## Laboratory Rutherford cross-section with leading recoil correction

### Statement

An ion of mass $M_1$, charge $Z_1e$ and kinetic energy $E$ meets a free nucleus of mass $M_2$ and charge $Z_2e$ at rest. Both are point charges. The collision is classical, nonrelativistic and elastic, the force is the unscreened Coulomb repulsion, and $0<M_1<M_2$. The energy $E$ and the scattering angle $\theta$ refer to the laboratory frame. Charges are in Gaussian units; in SI units $e^2$ is replaced by $e^2/(4\pi\varepsilon_0)$. Define

$$x=\frac{M_1}{M_2},\qquad k=Z_1Z_2e^2,\qquad a=\frac{k}{4E},\qquad r=\sqrt{1-x^2\sin^2\theta}.$$

The differential cross-section for the scattered ion is

$$\frac{d\sigma}{d\Omega}=a^2F(x,\theta),\qquad F=\frac{4\,(r+\cos\theta)^2}{r\,\sin^4\theta},\qquad 0<\theta<\pi ,$$

and at $\theta=\pi$ the function $F$ takes its limit $(1-x^2)^2$. At fixed angle and small $x$,

$$\frac{d\sigma}{d\Omega}=\left(\frac{Z_1Z_2e^2}{4E}\right)^2\left[\frac{1}{\sin^{4}(\theta/2)}-2\left(\frac{M_1}{M_2}\right)^2+O(x^4)\right].$$

The leading correction to the bracket does not depend on angle. Relative to the fixed-nucleus term it is $-2x^2\sin^4(\theta/2)$, which has its largest magnitude at $\theta=\pi$.

### Smallest model: one ion, one nucleus, nearly head-on

Take one pair of particles and let the impact parameter $b$ tend to zero, so that the ion returns along its path. The cross-section at $\theta=\pi$ is then

$$\left.\frac{d\sigma}{d\Omega}\right|_{\pi}=a^2(1+x)^2(1-x)^2=a^2\,(1-2x^2+x^4).$$

The factor $1+x$ comes from the relative energy and the factor $1-x$ from the change of angle between frames. Their product has no term linear in $x$.

**Orbit relation.** Let $v$ be the initial ion speed and $\mu=M_1M_2/(M_1+M_2)$ the reduced mass. The energy of relative motion is

$$E_c=\tfrac12\mu v^2=\frac{E}{1+x}.$$

Let $\Theta$ be the scattering angle in the centre-of-mass frame, $\rho$ the separation and $\varphi$ the polar angle measured from the symmetry axis of the relative orbit. The momentum change points along this axis and has magnitude $2\mu v\sin(\Theta/2)$. Conservation of angular momentum, $\rho^2\dot\varphi=vb$ in magnitude, turns the time integral of the force into an angular integral:

$$2\mu v\sin\frac{\Theta}{2}=\int\frac{k\cos\varphi}{\rho^2}\,dt=\frac{k}{vb}\int_{-(\pi-\Theta)/2}^{(\pi-\Theta)/2}\cos\varphi\,d\varphi=\frac{2k}{vb}\cos\frac{\Theta}{2}.$$

Hence

$$b=\frac{k}{2E_c}\cot\frac{\Theta}{2}=2a(1+x)\cot\frac{\Theta}{2}.$$

**Return direction.** The centre of mass moves at $V=xv/(1+x)$. In its frame the ion has speed $u=v/(1+x)$ before and after the elastic collision, so $V/u=x$. Write $\Theta=\pi-\eta$ and $\theta=\pi-\xi$. The transverse velocity is $u\sin\eta$, and the backward laboratory velocity is $u\cos\eta-V$. Therefore

$$\tan\xi=\frac{\sin\eta}{\cos\eta-x},\qquad \eta=(1-x)\,\xi+O(\xi^3).$$

Since $\cot(\Theta/2)=\tan(\eta/2)$, the orbit relation becomes

$$b=a(1+x)(1-x)\,\xi+O(\xi^3).$$

Ions entering through the ring $2\pi b\,db$ leave through the solid angle $2\pi\sin\xi\,d\xi$. The limit of $b\,db/(\sin\xi\,d\xi)$ for $\xi\to0$ is $a^2(1-x^2)^2$, as stated.

**Numbers.** For a helium ion and an aluminium nucleus, with given masses of 4.0026 amu and 26.982 amu, the ratio is $x=$ 0.1483. The model gives $(1-x^2)^2=$ 0.956473. The general statement truncated after its leading correction gives $1-2x^2=$ 0.955989. The difference is $x^4=$ 4.84 × 10⁻⁴, the whole remainder at this angle.

### Proof for every laboratory angle

**Centre-of-mass cross-section.** The orbit relation gives

$$\frac{d\sigma}{d\Omega_c}=\frac{b}{\sin\Theta}\left|\frac{db}{d\Theta}\right|=\frac{a^2(1+x)^2}{\sin^4(\Theta/2)}.$$

**Angle.** The final laboratory velocity is the sum of the centre-of-mass velocity $V$ and the ion velocity $u$ in the centre-of-mass frame. Its component perpendicular to its own direction vanishes. With $\delta=\Theta-\theta$ this condition reads

$$\sin\delta=x\sin\theta .$$

The component along the laboratory direction is $u(\cos\delta+x\cos\theta)$ and must be positive. Because $r^2-x^2\cos^2\theta=1-x^2>0$, we have $r>x|\cos\theta|$. The root $\cos\delta=r$ therefore satisfies the condition and the root $\cos\delta=-r$ violates it. Each laboratory angle thus has one centre-of-mass angle,

$$\Theta=\theta+\arcsin(x\sin\theta).$$

**Solid angle.** Differentiation and the addition theorem give

$$\frac{d\Theta}{d\theta}=\frac{r+x\cos\theta}{r},\qquad \sin\Theta=\sin\theta\,(r+x\cos\theta),$$

so the Jacobian is

$$\frac{d\Omega_c}{d\Omega}=\frac{\sin\Theta\,d\Theta}{\sin\theta\,d\theta}=\frac{(r+x\cos\theta)^2}{r}.$$

**Closed form.** Use $\sin^2(\Theta/2)=(1-\cos\Theta)/2$ and $\cos\Theta=r\cos\theta-x\sin^2\theta$. The product of centre-of-mass cross-section and Jacobian is

$$\frac{d\sigma}{d\Omega}=\frac{4a^2}{r}\left[\frac{(1+x)(r+x\cos\theta)}{1-r\cos\theta+x\sin^2\theta}\right]^2 .$$

Multiplying out and replacing $1-r^2$ by $x^2\sin^2\theta$ gives

$$(r+\cos\theta)(1-r\cos\theta+x\sin^2\theta)=\sin^2\theta\,(1+x)(r+x\cos\theta).$$

The square bracket therefore equals $(r+\cos\theta)/\sin^2\theta$, which proves the formula for $F$.

**Value at $\theta=\pi$.** From $r^2-\cos^2\theta=(1-x^2)\sin^2\theta$ follows the equivalent form

$$F=\frac{4(1-x^2)^2}{r\,(r-\cos\theta)^2}.$$

At $\theta=\pi$, where $r=1$, it gives $(1-x^2)^2$, in agreement with the two-particle model.

**Expansion.** Put $q=x^2\sin^2\theta$. Then

$$r=1-\frac q2-\frac{q^2}{8}+O(q^3),\qquad \frac1r=1+\frac q2+\frac{3q^2}{8}+O(q^3).$$

Since $(r+\cos\theta)^2/r=r+2\cos\theta+\cos^2\theta/r$,

$$\frac{(r+\cos\theta)^2}{r}=(1+\cos\theta)^2-\frac{x^2\sin^4\theta}{2}+\frac{x^4\sin^4\theta\,(3\cos^2\theta-1)}{8}+O(x^6).$$

Multiplication by $4/\sin^4\theta$ and the half-angle formulas yield

$$F=\frac1{\sin^4(\theta/2)}-2x^2+\frac{3\cos^2\theta-1}{2}\,x^4+O(x^6).$$

The equivalent form of $F$ is smooth at $\theta=\pi$ for $0\le x<1$, so these coefficients hold there too.

The plot below shows the recoil correction $F-\sin^{-4}(\theta/2)$ against the mass ratio at the fixed laboratory angles $\pi/2$, 150° and $\pi$, together with $-2x^2$; the vertical line marks helium on aluminium, $x=$ 0.1483. At small $x$ the curves for all three angles merge with $-2x^2$. At larger $x$ they separate, with the curve for $\pi/2$ below $-2x^2$ and the other two above it, as the sign of the $x^4$ term requires.

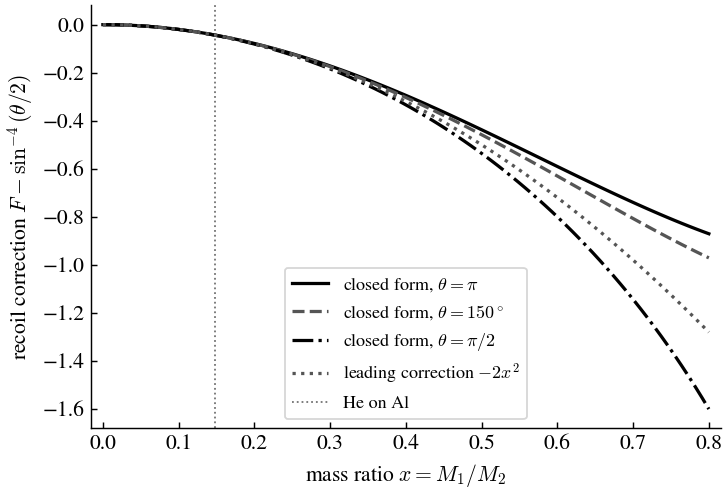

**Cancellation of the linear term.** To first order in $x$, the relative energy contributes the factor $1+2x$, the Jacobian contributes $1+2x\cos\theta$, and the shift of the angle in $\sin^{-4}(\Theta/2)$ contributes $1-2x(1+\cos\theta)$. The three linear terms add to zero. The correction $-2x^2$ thus belongs to the complete transformation of energy, angle and solid angle.

### Helium ions on an aluminium metallisation film

Let the ion energy be 1 MeV and the detector angle 150°. With $Z_1=2$ and $Z_2=13$, the length $a$ is 9.36 × 10⁻⁶ nm. The table compares the bracket $F$ with its truncated expansion for the same mass ratio.

| Laboratory angle | Closed form $F$ | $\sin^{-4}(\theta/2)-2x^2$ | Difference |
|---|---:|---:|---:|
| $\pi/2$ | 3.95574 | 3.95599 | −2.45 × 10⁻⁴ |
| 150° | 1.10504 | 1.10474 | 3.04 × 10⁻⁴ |
| $\pi$ | 0.956473 | 0.955989 | 4.84 × 10⁻⁴ |

At $\theta=\pi/2$ the closed form reduces to $4\sqrt{1-x^2}$. Its difference from the truncated expansion is negative, whereas the differences in the other two rows are positive. This follows the sign of $3\cos^2\theta-1$ in the next term.

At 150° the cross-section per nucleus and steradian is:

- fixed nucleus: 1.0064 × 10⁻²⁴ cm²;
- with the leading recoil correction: 9.6781 × 10⁻²⁵ cm²;
- closed form: 9.6807 × 10⁻²⁵ cm².

The fixed-nucleus value is too large by 3.96 %. With the leading correction, the magnitude of the relative error is 0.0276 %.

**Consequence for a yield.** Consider a surface slice of the film with areal density $n$ along the beam. Let it be thin enough for $E$ to be treated as constant and for each ion to scatter at most once. Let the detector count every ion entering a solid angle $\Delta\Omega$ so small that the cross-section is constant across it. For $N$ incident ions the expected count of ions scattered in the slice is

$$Y=N\,n\,\frac{d\sigma}{d\Omega}\,\Delta\Omega .$$

For an assumed slice of 10¹⁷ aluminium atoms per cm², an assumed 10¹⁴ incident ions and an assumed solid angle of 0.001 sr, the model gives $Y=$ 9681. If this count is inverted with the fixed-nucleus cross-section, the inferred areal density is 9.620 × 10¹⁶ cm⁻². It is too small by 3.80 %, a fraction independent of $N$, $n$ and $\Delta\Omega$ because these quantities cancel in the ratio.